# Current and voltage programme of a growing Siemens rod

A silicon rod heated by its own current has to produce as much heat as its surface gives off. For a uniform rod of radius $R$, resistivity $\rho$ and surface heat loss $q$ per area, this fixes both the current $I$ and the axial field $E$:

$$I=\pi R^{3/2}\sqrt{\frac{2q}{\rho}},\qquad E=\sqrt{\frac{2q\rho}{R}} .$$

If $q$ and $\rho$ stay the same while the rod thickens, the current rises as $R^{3/2}$. The voltage $V=E\ell$ over a rod of fixed length $\ell$ falls as $R^{-1/2}$. I derive this first from heat conduction inside the rod, then from the electromagnetic energy that enters through its surface.

## Conventions

I use cylindrical coordinates $(r,\varphi,z)$ with $z$ along the rod axis. Current and field point along $+z$, and both are steady until the section on alternating current. The flux $q$ is positive outward. It is the net heat leaving the solid per unit area and time, so heat released or absorbed by the deposition reaction is counted on the gas side of the surface.

The rod grows, but I treat each radius as a steady state of its own. The programme is then the sequence of these steady states.

Two facts about the field serve both routes. In a steady state $\nabla\times\mathbf E=0$. With nothing varying along $z$, the $\varphi$ component of this equation reads $dE_z/dr=0$, so $E$ is the same at every depth in the rod. Ohm's law with uniform $\rho$ then gives a uniform current density $J=E/\rho$, and

$$I=\pi R^2\,\frac{E}{\rho}. \tag{1}$$

One more relation between $E$, $R$ and $q$ is needed. Each route supplies it in its own way.

## First derivation: heat conduction in the rod

**Source.** By Joule's law the current releases heat in each volume element at the rate

$$\rho J^2=\frac{E^2}{\rho}.$$

**Conduction equation.** Let $k$ be the thermal conductivity, which may depend on temperature. The outward heat flux is $j(r)=-k\,dT/dr$ by Fourier's law. In a steady state its divergence equals the source:

$$\frac1r\frac{d}{dr}\bigl(r\,j\bigr)=\frac{E^2}{\rho}.$$

**First integral.** I multiply by $r$ and integrate:

$$r\,j=\frac{E^2r^2}{2\rho}+C .$$

A non-zero $C$ would mean a heat flow $2\pi C$ per length out of the axis itself, that is, a line source. There is none, so $C=0$ and

$$j(r)=\frac{E^2 r}{2\rho}. \tag{2}$$

The conductivity has dropped out. It decides how steep the temperature profile must be to carry the heat, but not how much heat has to be carried.

**Surface condition.** At $r=R$ the conducted flux is the surface loss, $j(R)=q$. Hence

$$\frac{E^2R}{2\rho}=q\quad\Longrightarrow\quad E=\sqrt{\frac{2q\rho}{R}} .$$

**Current.** Equation (1) gives

$$I=\frac{\pi R^2}{\rho}\sqrt{\frac{2q\rho}{R}}=\pi R^{3/2}\sqrt{\frac{2q}{\rho}} ,$$

which completes the first derivation.

**By-product.** For constant $k$ a second integration of (2) gives the temperature profile

$$T(r)-T(R)=\frac{E^2}{4\rho k}\,(R^2-r^2),\qquad T(0)-T(R)=\frac{qR}{2k}. \tag{3}$$

The core is hotter than the surface, and at fixed $q$ the difference grows in proportion to $R$. I return to this below, because it bears on the premise of uniform resistivity.

## Second derivation: energy entering through the surface

Here I use neither Joule's law nor Fourier's law. I follow the energy in the electromagnetic field instead.

**Conservation of total energy.** Energy moves in the rod in two forms: as electromagnetic energy with the Poynting flux $\mathbf S=\mathbf E\times\mathbf H$, and as heat with some flux $\mathbf j$. In a steady state no energy accumulates anywhere, so

$$\nabla\cdot(\mathbf S+\mathbf j)=0 .$$

With axial symmetry and no variation along $z$, this says that $r(S_r+j_r)$ is independent of $r$. It vanishes at the axis, where there is no line source of energy. Therefore

$$j_r(r)=-S_r(r)\quad\text{at every radius.} \tag{4}$$

Heat flows outward through each cylindrical shell at the rate at which field energy flows inward through it.

**Magnetic field.** Ampère's law on a circle of radius $r\le R$ encloses the current $\pi r^2J$, so

$$H_\varphi(r)=\frac{\pi r^2J}{2\pi r}=\frac{Jr}{2},\qquad H_\varphi(R)=\frac{I}{2\pi R}.$$

**Poynting flux.** Since $\hat{\mathbf z}\times\hat{\boldsymbol\varphi}=-\hat{\mathbf r}$, the radial component is

$$S_r=-E\,H_\varphi .$$

The minus sign means that the energy enters from the side. At the surface, (4) becomes

$$q=E\,H_\varphi(R)=\frac{EI}{2\pi R}. \tag{5}$$

**Solving for the programme.** Equation (5) gives the product of the two unknowns and Ohm's law (1) gives their ratio:

$$EI=2\pi Rq,\qquad \frac{E}{I}=\frac{\rho}{\pi R^2}.$$

Multiplying the two relations gives $E^2=2q\rho/R$. Dividing the first by the second gives $I^2=2\pi^2R^3q/\rho$. The positive roots are

$$E=\sqrt{\frac{2q\rho}{R}},\qquad I=\pi R^{3/2}\sqrt{\frac{2q}{\rho}},$$

in agreement with the first derivation.

## What each route assumes

**Both routes** rest on these premises:

- The rod is a straight circular cylinder, and nothing varies along its length. End contacts and the bridge between two rods are left out.
- The current is axial and steady, and Ohm's law holds with one value of $\rho$ over the cross-section.
- Heat storage during growth is left out, so each radius has its own steady state.
- For the powers of $R$, but not for the formulas at a single radius, $q$ and $\rho$ must also keep their values as the rod grows.

**The first route** assumes in addition that electrical energy becomes heat where the current flows, and that this heat travels by conduction with an isotropic $k$. The value of $k$ and its dependence on temperature do not enter $I$ or $E$. In return for its premises the route yields the temperature profile.

**The second route** assumes Maxwell's equations and conservation of total energy. It needs no law for the transport of heat in the solid, and it says nothing about the temperature inside.

The second route also shows what becomes of axial symmetry when other rods stand nearby. Their currents add to $\mathbf H$ at the surface, but they lie outside the rod, so their contribution to the circulation $\oint\mathbf H\cdot d\mathbf l$ around it is zero. With $E$ uniform, the power entering per length is still $E\oint\mathbf H\cdot d\mathbf l=EI$. Equation (5) therefore survives with $q$ read as the mean over the circumference. If $\rho$ is still uniform, so does the whole programme.

Equation (5) does not contain $\rho$. It holds for any radial distribution of resistivity, and the premise of uniform $\rho$ enters through (1) alone.

## The programme for a model rod

I take a rod of 80 mm diameter midway through a run. The run is assumed to start at 10 mm and end at 150 mm, which puts 80 mm at the midpoint in diameter. I further assume a surface loss $q=$ 10 W/cm², a resistivity $\rho=$ 0.03 Ω cm and a rod length $\ell=$ 2 m. The numbers below are those of this model.

At the midpoint $R=$ 40 mm, and the formulas give

$$I=649\ \text{A},\qquad E=38.7\ \text{V/m},\qquad V=77.5\ \text{V}.$$

The whole programme, with the power per length $EI=2\pi Rq$ in the last column, is:

| Diameter (mm) | $I$ (A) | $E$ (V/m) | $V$ (V) | $EI$ (W/cm) |
|---:|---:|---:|---:|---:|
| 10 | 28.7 | 110 | 219 | 31.4 |
| 40 | 229 | 54.8 | 110 | 126 |
| 80 | 649 | 38.7 | 77.5 | 251 |
| 120 | 1190 | 31.6 | 63.2 | 377 |
| 150 | 1670 | 28.3 | 56.6 | 471 |

From start to end the current grows by a factor of 58.1, while the voltage shrinks to 0.258 of its first value. Their product grows by a factor of 15, in proportion to the surface area.

**Slope of the set points.** Taking logarithms and differentiating at fixed $q$ and $\rho$, I get

$$\frac{dI}{I}=\frac32\,\frac{dR}{R},\qquad \frac{dE}{E}=-\frac12\,\frac{dR}{R}.$$

With an assumed radial growth of 1 mm per hour, the current at the midpoint has to rise at 24.3 A per hour. The voltage over the rod falls at 0.968 V per hour.

**The path without the radius.** Eliminating $R$ gives a relation between the two electrical quantities:

$$I E^3=\pi\sqrt{\frac{2q}{\rho}}\,(2q\rho)^{3/2}=4\pi q^2\rho .$$

At fixed surface conditions the rod therefore moves along $E\propto I^{-1/3}$. A departure of $IE^3$ from its starting value means, within the model, that $q$ or $\rho$ has changed. If $R$ is known as well, the two can be separated:

$$q=\frac{EI}{2\pi R},\qquad \rho=\frac{\pi R^2E}{I}.$$

## Letting the hot core conduct better

Equation (3) says that the core is hotter than the surface. If resistivity depends on temperature, it cannot be uniform. To see what this does to the programme, I keep $k$ constant and let the conductivity rise exponentially from its surface value:

$$\frac1{\rho(T)}=\frac{1}{\rho_s}\,e^{\beta(T-T_s)},\qquad \beta>0 .$$

Here $T_s$ is the surface temperature, and $\rho_s$ is the resistivity there. Both belong to the fixed surface conditions.

With $x=r/R$ and $\theta=\beta(T-T_s)$ the conduction equation becomes

$$\frac1x\frac{d}{dx}\left(x\frac{d\theta}{dx}\right)=-\delta\,e^{\theta},\qquad \delta=\frac{\beta E^2R^2}{k\rho_s}.$$

The solution that is regular at the axis and has $\theta(1)=0$ is

$$\theta=2\ln\frac{1+G}{1+Gx^2},\qquad \delta=\frac{8G}{(1+G)^2},\qquad G>0.$$

To verify it, I note that $x\theta'=-4Gx^2/(1+Gx^2)$. Its derivative divided by $x$ is $-8G/(1+Gx^2)^2$, which equals $-\delta e^\theta$.

The surface loss fixes $G$. I define the number $b=\beta qR/k$. The condition $-k\,dT/dr=q$ at $r=R$ then reads

$$b=-\theta'(1)=\frac{4G}{1+G}\quad\Longrightarrow\quad G=\frac{b}{4-b},\qquad \delta=\frac{b(4-b)}{2}.$$

Putting in the definitions of $\delta$ and $b$ and solving for $E$, then using $I=2\pi Rq/E$ from (5), I find

$$E=\sqrt{\frac{2q\rho_s}{R}}\,\sqrt{1-\frac b4},\qquad I=\pi R^{3/2}\sqrt{\frac{2q}{\rho_s}}\;\frac{1}{\sqrt{1-b/4}} .$$

For $b\to0$ this returns the uniform rod, with $\rho$ taken at the surface temperature. For $b>0$ the rod needs more current and less voltage than the uniform formulas say. The power is unchanged, because it is set by the surface.

The powers of $R$ shift too. Since $b\propto R$, the logarithmic slopes are

$$\frac{d\ln I}{d\ln R}=\frac32+\frac{b}{2(4-b)},\qquad \frac{d\ln E}{d\ln R}=-\frac12-\frac{b}{2(4-b)} .$$

I assume $k=$ 25 W/(m K) and $\beta=$ 0.003 per kelvin for the model rod, and read the earlier $\rho$ as $\rho_s$. At the midpoint $b=$ 0.480, so the current becomes 692 A and the field 36.3 V/m. The core is hotter than the surface by $-(2/\beta)\ln(1-b/4)=$ 85.2 K. The local exponent of the current is 1.57 in place of $3/2$. At the end of the run $b=$ 0.900, and the current is 1890 A against 1670 A for uniform resistivity.

The rod whose hot core conducts better needs more current than the uniform rod at every diameter plotted, and the gap widens as the rod thickens. Both curves hold $q=$ 10 W/cm² and $\rho_s=$ 0.03 Ω cm fixed, and the curve for the hot core also keeps $k=$ 25 W/(m K) and $\beta=$ 0.003 per kelvin.

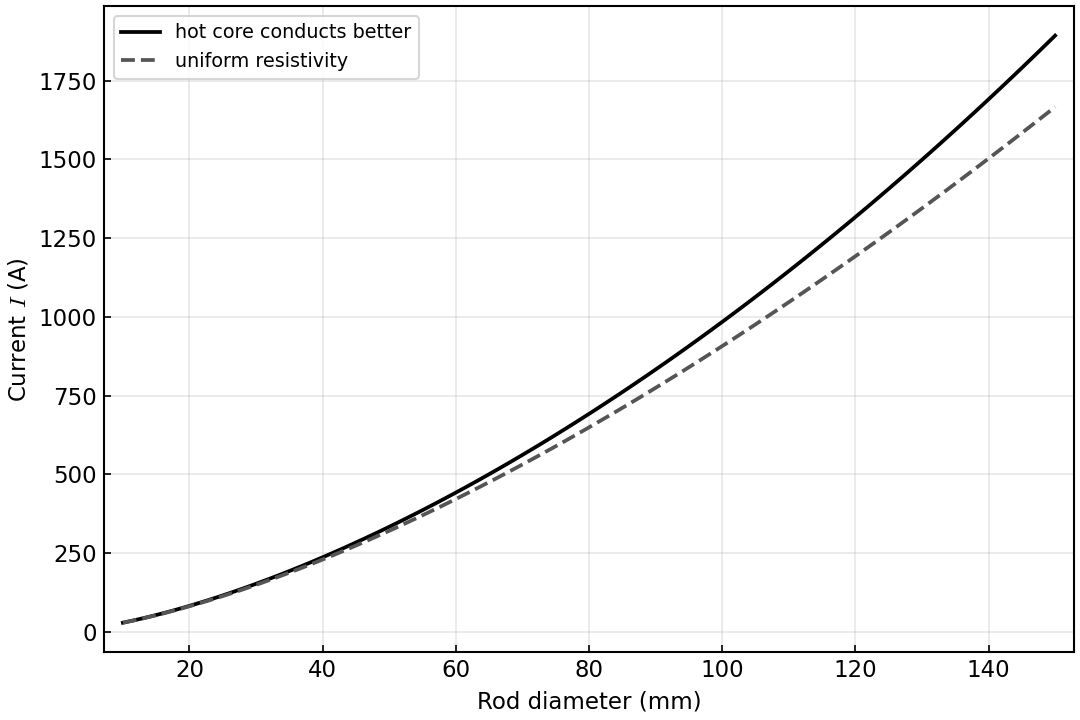

## Alternating current

For a sinusoidal supply of angular frequency $\omega$, I use r.m.s. phasors with time factor $e^{i\omega t}$. I hold $\rho$ uniform and constant through the cycle, set the permeability to $\mu_0$, and drop the displacement current. Faraday's and Ampère's laws are then

$$\frac{dE}{dr}=i\omega\mu_0H,\qquad \frac1r\frac{d(rH)}{dr}=\frac E\rho .$$

The regular solution is $E\propto J_0(ur/R)$, with $u^2=-is$ and $s=\omega\mu_0R^2/\rho$. The ratio of surface field to total current follows from $I=2\pi RH(R)$:

$$\frac{E(R)}{I}=\frac{\rho}{\pi R^2}\,\frac{uJ_0(u)}{2J_1(u)}=\frac{\rho}{\pi R^2}\left(1+\frac{is}{8}+\frac{s^2}{192}+\dots\right).$$

The cycle average of (5) is $q=\mathrm{Re}\,[E(R)H^*(R)]$, so the real part of this ratio sets the heating. At an assumed supply frequency of 50 Hz the midpoint rod has $s=$ 0.00211, and the real part exceeds its steady value by the fraction 2.3 × 10⁻⁸. With $I$ and $E$ read as r.m.s. values and terms of order $s$ dropped, the steady programme carries over.